Steady reaction zone at a dissolving resist surface

An acidic resist film dissolves in aqueous base after its acid groups have been neutralised. Between the surface in contact with the developer and the intact film lies a neutralised layer, the reaction zone. The problems below find its thickness when the surface recedes at constant speed.

Premises and conventions

The film is uniform in the plane, so one coordinate suffices. Depth x is measured from the original surface into the film, in a frame fixed to the undissolved polymer. The surface lies at x = s(t) and recedes at the speed v = ds/dt > 0. The neutralisation front lies at x = f(t), and the zone thickness is δ = f − s.

The base (hydroxide with its cation) is treated as one electrically neutral diffusing species. Its free concentration is C, and its diffusion coefficient D in the neutralised film is constant. Just inside the surface C has the fixed value c₀. The acid groups are immobile and have the number or molar density cₐ. Each group consumes one unit of base, instantly and irreversibly. The film does not swell, and the base bound by neutralisation stays at its group until the polymer leaves the surface.

Two abbreviations are used throughout: r = c₀/cₐ and ℓ = D/v. The first is a pure number, the second a length.

Problem 1. The condition at the neutralisation front

Find the values of C and of its gradient at the front, for a front that moves at the speed df/dt.

Solution. Free base and unreacted acid groups cannot coexist, because the reaction is instant. Ahead of the front there are unreacted groups, hence no free base. Behind it the groups are consumed. A jump of C from a positive value to zero would drive an unbounded diffusive flux, so C is continuous and

C = 0 at x = f.

Now take a unit area of the front during a short time dt. The front advances by df and neutralises cₐ df groups. The base for this arrives by diffusion from behind, in the amount −D (∂C/∂x) dt. No base leaves on the far side, and none is needed to fill the new layer with free base, since C = 0 at the front. Equating supply and consumption gives

−D ∂C/∂x = cₐ df/dt at x = f, taken from the neutralised side.

The gradient is negative there, so the front moves into the film.

Problem 2. The base balance in a steady zone

Suppose the zone has reached a constant thickness δₛ and a profile that moves unchanged with the surface. Derive a first-order equation for this profile and interpret it.

Solution. Inside the neutralised film no reaction remains, and the free base obeys

∂C/∂t = D ∂²C/∂x².

Let z = x − vt be the depth below the moving surface, with the origin of time chosen so that s = vt. A profile that moves unchanged has the form C(x,t) = C(z). Then ∂C/∂t = −v C′ and ∂²C/∂x² = C″, where the prime denotes d/dz. The diffusion equation becomes

D C″ + v C′ = 0.

One integration gives D C′ + v C = constant. The constant follows from the front. Since δₛ does not change, the front moves at the speed of the surface, df/dt = v. Problem 1 then gives C = 0 and D C′ = −v cₐ at z = δₛ. The constant is therefore −v cₐ, and

−D C′ = v (C + cₐ) for 0 < z < δₛ.

The equation is a balance for the layer between depth z and the front. Both boundaries of this layer move through the polymer at speed v. Through the upper boundary, neutralised film leaves the layer and carries away free base at the rate vC and bound base at the rate v cₐ, per unit area. The film that enters at the front contains no base. The content of the layer is constant, so diffusion through the upper boundary must replace the whole loss v(C + cₐ).

Problem 3. Thickness and concentration profile

Use C(0) = c₀ and C(δₛ) = 0 to find δₛ and C(z).

Solution. The balance of Problem 2 separates:

dz = −(D/v) dC/(C + cₐ).

As z runs from 0 to δₛ, C falls from c₀ to 0. Reversing the limits of the concentration integral removes the minus sign:

δₛ = (D/v) ∫₀^c₀ dC/(C + cₐ) = (D/v) [ln(c₀ + cₐ) − ln cₐ].

Hence

δₛ = (D/v) ln(1 + c₀/cₐ) = ℓ ln(1 + r).

Integrating from the surface to a general depth z gives ln[(C + cₐ)/(c₀ + cₐ)] = −vz/D, or

C(z) = (c₀ + cₐ) exp(−vz/D) − cₐ.

This profile equals c₀ at z = 0. At z = δₛ the exponential equals cₐ/(c₀ + cₐ), so C vanishes there. Its slope at the front satisfies −D C′(δₛ) = v cₐ, as Problem 1 requires.

The second derivative is C″ = (v/D)² (C + cₐ) > 0. The profile is therefore convex and lies below the straight line that joins its end values.

Problem 4. Bounds, limits and the base held in the zone

(a) Bound δₛ from both sides without a logarithm. (b) Find what happens when the acid density is halved at fixed D, v and c₀, and when it tends to zero. (c) Find the free base held in the zone per unit area, and the flux of base through the surface.

Solution. (a) In the integral of Problem 3 the concentration lies between 0 and c₀. The integrand therefore lies between 1/(c₀ + cₐ) and 1/cₐ, and

D c₀/[v (c₀ + cₐ)] < δₛ < D c₀/(v cₐ).

The upper bound is the result for a straight-line profile, for which the diffusive flux D c₀/δ is set equal to v cₐ. The ratio of the two bounds is 1 + r. The straight-line value thus exceeds δₛ by less than the fraction r, and the two agree in the limit r → 0.

(b) Halving cₐ replaces r by 2r. Since (1 + r)² = 1 + 2r + r² > 1 + 2r, we have

ln(1 + 2r) < 2 ln(1 + r).

The zone thickens, but by less than a factor of two. As cₐ → 0 with the other quantities fixed, ln(1 + c₀/cₐ) grows without bound. A film without acid groups therefore has no steady zone of finite thickness in this model.

(c) Let N be the integral of C over the zone. Integrating the balance −D C′ = v(C + cₐ) from z = 0 to δₛ gives D c₀ = v (N + cₐ δₛ), so

N = D c₀/v − cₐ δₛ.

The base bound to acid groups amounts to cₐ δₛ per unit area. The ratio of free to bound base is

N/(cₐ δₛ) = r/ln(1 + r) − 1.

The diffusive flux into the film at the surface is −D C′(0) = v (c₀ + cₐ). The receding surface releases free base at the rate v c₀ with the dissolving polymer. The difference, v cₐ, is the rate at which the film binds base.

Problem 5. Growth of the zone towards its steady thickness

At t = 0 a fresh film meets the developer, and its surface recedes at the constant speed v from then on. Find how much film dissolves before the zone reaches a given fraction φ of δₛ. Take as an additional premise that the profile is quasi-steady: in the frame of the surface it obeys D C″ + v C′ = 0 at every instant, with the current thickness δ(t).

Solution. The solution of this equation with C(0) = c₀ and C(δ) = 0 is

C(z) = c₀ [exp(−vz/D) − exp(−vδ/D)]/[1 − exp(−vδ/D)].

Its flux at the front is −D C′(δ) = v c₀/[exp(vδ/D) − 1]. The front now moves at df/dt = v + dδ/dt, and the condition of Problem 1 reads

cₐ (v + dδ/dt) = v c₀/[exp(vδ/D) − 1].

With the scaled thickness u = vδ/D and the scaled time τ = v²t/D, this becomes

du/dτ = r/(eᵘ − 1) − 1.

The right side vanishes at uₛ = ln(1 + r), which is the steady thickness of Problem 3. It is positive for u < uₛ and negative for u > uₛ. A zone that is too thin grows, and one that is too thick shrinks.

Starting from u = 0, separation of variables gives

τ = ∫₀ᵘ (eʸ − 1)/(1 + r − eʸ) dy.

Substitute w = eʸ, so that dy = dw/w, and split the integrand into partial fractions:

(w − 1)/[w (1 + r − w)] = [−1/w + r/(1 + r − w)]/(1 + r).

Integrating from w = 1 to w = eᵘ yields

τ(u) = −{u + r ln[(1 + r − eᵘ)/r]}/(1 + r).

The dissolved depth is vt = ℓ τ. For the fraction φ of the steady thickness it is ℓ τ(φ uₛ).

Two limits show the course of the growth. For small u the integrand tends to y/r, so τ ≈ u²/(2r) and

δ ≈ √(2 D c₀ t/cₐ).

Close to the steady state, differentiating r/(eᵘ − 1) − 1 at uₛ gives −(1 + r)/r. A small deviation from δₛ therefore decays exponentially with the time constant

tᵣ = (D/v²) r/(1 + r).

These limits also test the additional premise. The time for diffusion across the zone is of order δ²/D. Early in the growth its ratio to the elapsed time is 2r. Near the steady state its ratio to tᵣ is (1 + r) ln²(1 + r)/r, which approaches r as r → 0. Both ratios vanish in that limit, so the profile then adjusts fast compared with the motion of the front. The steady thickness itself does not depend on the quasi-steady premise.

Problem 6. A methacrylic-acid terpolymer with few acid groups

A model terpolymer contains methacrylic acid as the mole fraction 0.08 of its repeat units. Each such unit carries one acid group, and the two other monomers are taken to be inert towards base. The film is 300 nm thick. Its surface recedes at 40 nm/s in a developer with a base concentration of 260 mol/m³.

The remaining parameters are assumed: a film density ρ of 1.2 g/cm³, a mean molar mass M of 160 g/mol per repeat unit, a diffusion coefficient D of 2 × 10⁻¹¹ cm²/s in the neutralised film, and a partition coefficient K of 0.5, defined as c₀ divided by the base concentration in the developer.

Find the steady zone thickness, its change with the acid fraction, and the part of the dissolution during which a steady zone can exist.

Solution. One mole of repeat units occupies the volume M/ρ. With the acid mole fraction X, the density of acid groups is

cₐ = X ρ/M = 600 mol/m³.

The base concentration just inside the surface is K times that of the developer, c₀ = 130 mol/m³. Hence r = 0.217. The length ℓ = D/v is 50 nm, and the steady thickness is

δₛ = ℓ ln(1 + r) = 9.81 nm.

The bounds of Problem 4 are 8.90 nm and 10.8 nm, and the result lies between them. The ratio of free to bound base in the zone is 0.105.

The model treats the acid groups as a continuous density. Their mean spacing, taken as the cube root of the volume per group, is 1.40 nm. The zone spans 7.0 such spacings.

For the effect of composition, change X while ρ, M, D, K and v stay fixed:

Acid mole fraction | Steady thickness
0.040 | 18.0 nm
0.08 | 9.81 nm
0.16 | 5.14 nm

Fewer acid groups give a thicker zone at the same recession speed, because each layer of film binds less base as the front passes. Halving the fraction multiplies the thickness by 1.84, which is less than two, as Problem 4 requires.

The steady zone thickness δₛ is plotted against the acid mole fraction X, together with the two bounds of Problem 4, for fixed ℓ = 50 nm, c₀ = 130 mol/m³, ρ = 1.2 g/cm³ and M = 160 g/mol. All three curves fall as X increases. The bounds lie close to δₛ at large X and spread apart where acid groups are few, so the straight-line estimate becomes poor there.

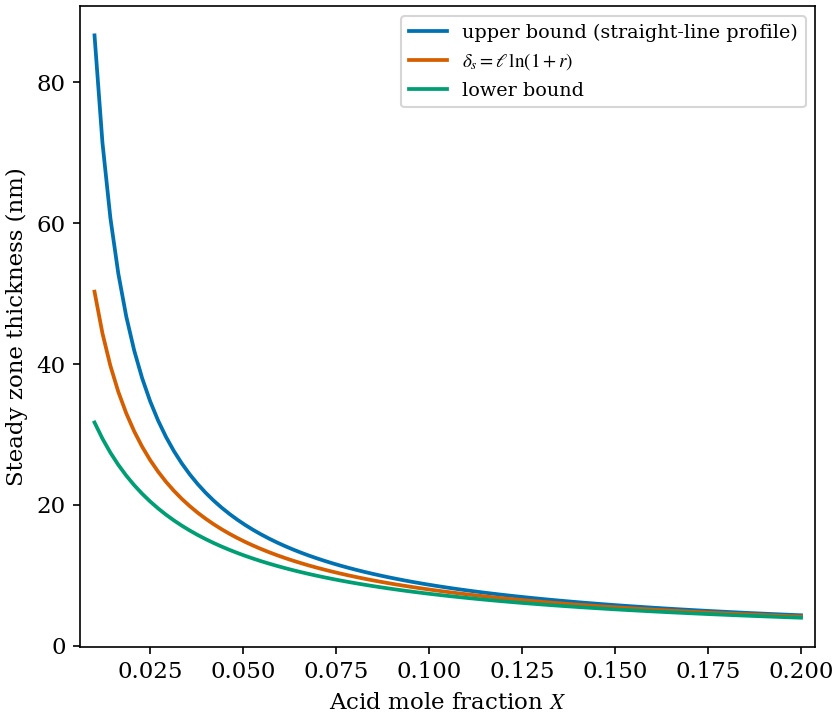

The build-up follows from Problem 5. With φ = 0.9, the dissolved depth is ℓ τ(φ uₛ) = 12.5 nm, less than a tenth of the film. The two time ratios that test the quasi-steady premise are 0.433 early in the growth and 0.216 near the steady state. This depth is therefore an estimate within that premise.

The steady zone ends when the front reaches the substrate. At that moment the remaining film has the thickness δₛ and is neutralised throughout. If the surface keeps its speed, this last layer dissolves in δₛ/v = 0.245 s, out of a total dissolution time of 7.50 s.

With the assumed parameters, the model terpolymer thus dissolves behind a neutralised layer of thickness (D/v) ln(1 + c₀/cₐ) = 9.81 nm.